# Voltage and peak temperature of an end-cooled metal wire

## Statement

A suspended metal line bridges a gap between two contact pads and carries a steady current. Each of its two end faces is an equipotential held at the absolute temperature $T_0$. The voltage $V>0$ is the potential difference between these two faces. Neither heat nor current crosses the side surface. If the Wiedemann–Franz law holds throughout the line with one constant Lorenz number $L_o$, the maximum temperature $T_m$ obeys

$$T_m^2 = T_0^2 + \frac{V^2}{4L_o}.$$

Length, cross-section and resistivity do not appear. At given $T_0$ and $L_o$, the voltage fixes the peak temperature.

The conventions are as follows. The potential $\phi$ is 0 on one end face and $V$ on the other. The current density is $\mathbf J=-\sigma\nabla\phi$ and the heat flux is $\mathbf q=-\kappa\nabla T$, with positive scalar conductivities $\sigma$ and $\kappa$. Both may depend on position and temperature, subject to

$$\kappa = L_o\,\sigma T .$$

Thermoelectric terms are set to zero, so the heat released per volume and time is $\sigma|\nabla\phi|^2$.

The same premises give the temperature at every point from the local potential:

$$T^2 = T_0^2+\frac{\phi\,(V-\phi)}{L_o}.$$

The hottest points therefore lie on the surface $\phi=V/2$.

## Values for a model line

The line is a model whose Lorenz number is assumed to equal the Sommerfeld expression

$$L_o=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2,$$

which gives 2.443 × 10⁻⁸ V²/K². With this choice the result reads

$$T_m^2-T_0^2=\frac{3}{4\pi^2}\left(\frac{eV}{k_B}\right)^2 .$$

A bound on the temperature rise follows from the factorisation $T_m^2-T_0^2=(T_m-T_0)(T_m+T_0)$. Since $T_m+T_0\ge 2T_0$,

$$T_m-T_0\le\frac{V^2}{8L_oT_0}.$$

The right-hand side is also the leading term of the rise as $V\to0$. For pads at 300 K the model gives:

| Voltage (mV) | Peak temperature (K) | Rise (K) | Bound on the rise (K) |
|---|---|---|---|
| 20 | 306.7 | 6.7 | 6.8 |
| 50 | 340.0 | 40.0 | 42.6 |
| 100 | 438.6 | 138.6 | 170.6 |

Solved for the voltage, the result is $V=2\sqrt{L_o(T_m^2-T_0^2)}$. A permitted peak of 400 K then corresponds to 82.7 mV across the model line.

The exact rise $T_m-T_0$ is compared with its bound $V^2/(8L_oT_0)$ as the voltage varies, for pads at 300 K and the Lorenz number of the model line. The two curves merge at low voltage, and the bound lies increasingly far above the exact rise as the voltage grows.

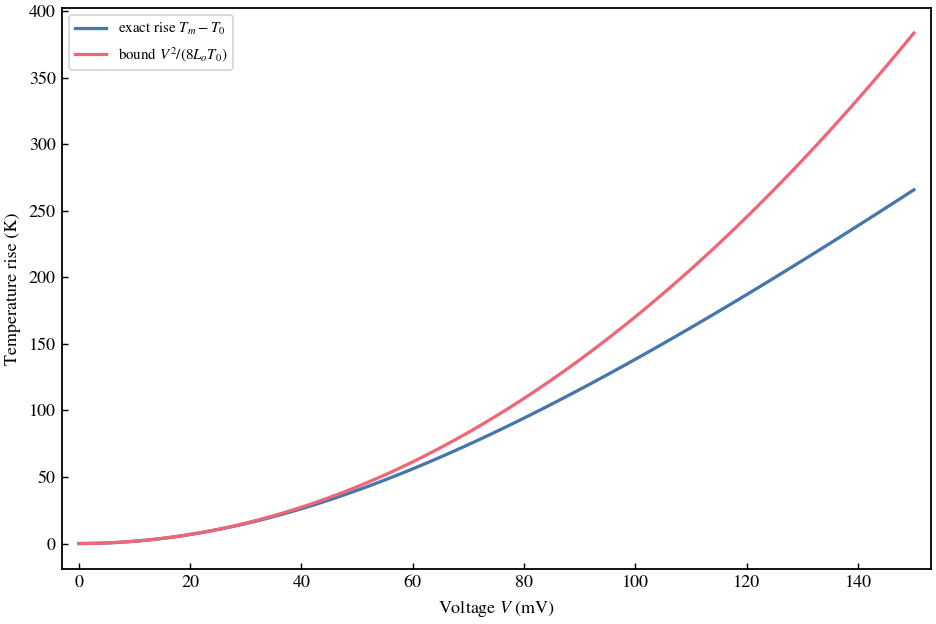

## First derivation: a function that must vanish

This route treats the line as a three-dimensional body. Conservation of charge and of energy in the steady state read

$$\nabla\cdot(\sigma\nabla\phi)=0,\qquad \nabla\cdot(\kappa\nabla T)+\sigma|\nabla\phi|^2=0 .$$

Define the function

$$\psi=\frac{L_o}{2}\left(T^2-T_0^2\right)+\frac{\phi^2}{2}-\frac{V\phi}{2}.$$

Because $L_o$ is constant and $L_o\sigma T=\kappa$, its gradient satisfies

$$\sigma\nabla\psi=\kappa\nabla T+\sigma\phi\nabla\phi-\frac V2\,\sigma\nabla\phi .$$

Take the divergence. The first term gives $-\sigma|\nabla\phi|^2$ by the energy equation. The second gives $\sigma|\nabla\phi|^2+\phi\,\nabla\cdot(\sigma\nabla\phi)$, whose last part vanishes by the charge equation. The third term vanishes for the same reason. Hence

$$\nabla\cdot(\sigma\nabla\psi)=0 .$$

The boundary values follow from the conditions on the line:

- On the face $\phi=0$, $T=T_0$ gives $\psi=0$.
- On the face $\phi=V$, $T=T_0$ gives $\psi=V^2/2-V^2/2=0$.
- On the side surface with unit normal $\mathbf n$, both $\mathbf n\cdot\kappa\nabla T$ and $\mathbf n\cdot\sigma\nabla\phi$ vanish, so $\mathbf n\cdot\sigma\nabla\psi=0$.

Now apply the divergence theorem to $\psi\sigma\nabla\psi$ over the volume $\Omega$ of the line:

$$\int_\Omega\sigma|\nabla\psi|^2\,d\tau
=\oint_{\partial\Omega}\psi\,\sigma\,\mathbf n\cdot\nabla\psi\,da-\int_\Omega\psi\,\nabla\cdot(\sigma\nabla\psi)\,d\tau=0 .$$

The surface integral is zero because $\psi=0$ on the end faces and the normal flux is zero on the sides. Since $\sigma>0$, the gradient of $\psi$ vanishes everywhere. In a connected line $\psi$ is then constant, and its value on the end faces makes it zero. Setting $\psi=0$ gives

$$T^2=T_0^2+\frac{\phi(V-\phi)}{L_o}
=T_0^2+\frac{1}{L_o}\left[\frac{V^2}{4}-\left(\phi-\frac V2\right)^2\right].$$

The potential is continuous and runs from 0 to $V$ in a connected body, so it takes the value $V/2$ somewhere inside. There the squared bracket vanishes and $T$ reaches its maximum:

$$T_m^2=T_0^2+\frac{V^2}{4L_o}.\qquad\blacksquare$$

## Second derivation: thermal resistance as the coordinate

This route treats the line as one-dimensional. Let $x$ run from 0 to $\ell$ along the line, $A(x)$ be the cross-section, $\rho=1/\sigma$ the resistivity and $I>0$ the magnitude of the current. The energy balance of a slice is

$$\frac{d}{dx}\left(\kappa A\frac{dT}{dx}\right)+\frac{I^2\rho}{A}=0 .$$

Replace $x$ by the thermal resistance accumulated from the first end,

$$s(x)=\int_0^x\frac{dx'}{\kappa A},\qquad S=s(\ell),$$

where $\kappa$ is evaluated at the steady temperature of each point. Then $\kappa A\,d/dx=d/ds$. Multiplying the balance by $\kappa A$ and using $\kappa\rho=L_oT$ gives

$$\frac{d^2T}{ds^2}=-I^2\kappa\rho=-k^2T,\qquad k=I\sqrt{L_o}.$$

The equation is linear, although $\kappa$ and $\rho$ may depend on temperature. Its solution is $T=C\cos(ks-\delta)$. Since $T>0$ on the whole interval, $C>0$ and $\delta$ can be chosen so that $ks-\delta$ stays between $-\pi/2$ and $\pi/2$. The two ends have equal temperature, so the arguments $-\delta$ and $kS-\delta$ have equal cosines and hence equal magnitudes. They differ because $kS>0$, which leaves $\delta=kS/2$. With $\theta=kS/2<\pi/2$,

$$T=T_m\cos\left[k\left(s-\frac S2\right)\right],\qquad T_0=T_m\cos\theta .$$

The voltage is the integral of the resistive drop. From $dx/A=\kappa\,ds$,

$$V=I\int_0^\ell\frac{\rho}{A}\,dx=I L_o\int_0^S T\,ds
=\frac{2IL_oT_m\sin\theta}{k}=2\sqrt{L_o}\,T_m\sin\theta .$$

Squaring and adding eliminates $\theta$, and with it the current and the thermal resistance:

$$T_0^2+\frac{V^2}{4L_o}=T_m^2\left(\cos^2\theta+\sin^2\theta\right)=T_m^2.\qquad\blacksquare$$

Dividing the voltage relation by the end condition instead gives the current:

$$\tan\theta=\frac{V}{2\sqrt{L_o}\,T_0},\qquad I=\frac{2\theta}{\sqrt{L_o}\,S}.$$

Geometry and conductivity thus enter the current through $S$, while the peak temperature is free of them.

## What each route assumes

Both routes use a steady state, end faces at the same temperature $T_0$, no heat loss through the sides, no thermoelectric terms and $\kappa=L_o\sigma T$ with constant $L_o$. In both, $V$ excludes any voltage dropped outside the end faces.

**First route.** The conductivities are scalars, the line is connected, and the fields are smooth enough for the divergence theorem. Temperature and potential may vary across a section, so bends and notches are covered. The constancy of $L_o$ enters where $L_o\sigma T\nabla T$ is written as $\sigma\nabla(L_oT^2/2)$. Equal end temperatures enter where $\psi$ is set to zero on both faces.

**Second route.** Temperature and potential are uniform over each cross-section, so that one coordinate suffices. The area and the conductivities may vary along the line. The Wiedemann–Franz law enters twice: in the source term of the temperature equation and in the voltage integral. Constant $L_o$ makes $k$ constant, and equal end temperatures place the peak at half the thermal resistance.

## Two different lines with one peak

Two model lines share the pad temperature 300 K, the voltage 50 mV and the assumed Lorenz number. All their dimensions and conductivities are assumed.

**Line A** has length 10 µm, cross-section 100 nm × 50 nm and a temperature-independent thermal conductivity of 100 W/(m K). Its resistivity $L_oT/\kappa$ is proportional to $T$. Here $s=x/(\kappa A)$, so

$$T(x)=T_m\cos\left[\theta\left(\frac{2x}{\ell}-1\right)\right],\qquad I=\frac{2\theta\kappa A}{\sqrt{L_o}\,\ell}.$$

**Line B** has length 5 µm, cross-section 200 nm × 50 nm and a temperature-independent resistivity $\rho=L_oT_0/\kappa_0$, where $\kappa_0$ = 50 W/(m K) is its thermal conductivity at $T_0$. Its potential is linear in $x$, so

$$T(x)^2=T_0^2+\frac{V^2}{L_o}\,\frac{x(\ell-x)}{\ell^2},\qquad I=\frac{VA}{\rho\,\ell}.$$

| Quantity | Line A | Line B |
|---|---|---|
| Current (mA) | 0.313 | 0.682 |
| Temperature at $x=\ell/4$ (K) | 329.8 | 330.4 |
| Temperature at $x=\ell/2$ (K) | 340.0 | 340.0 |

The currents and the profiles differ, and the peaks coincide.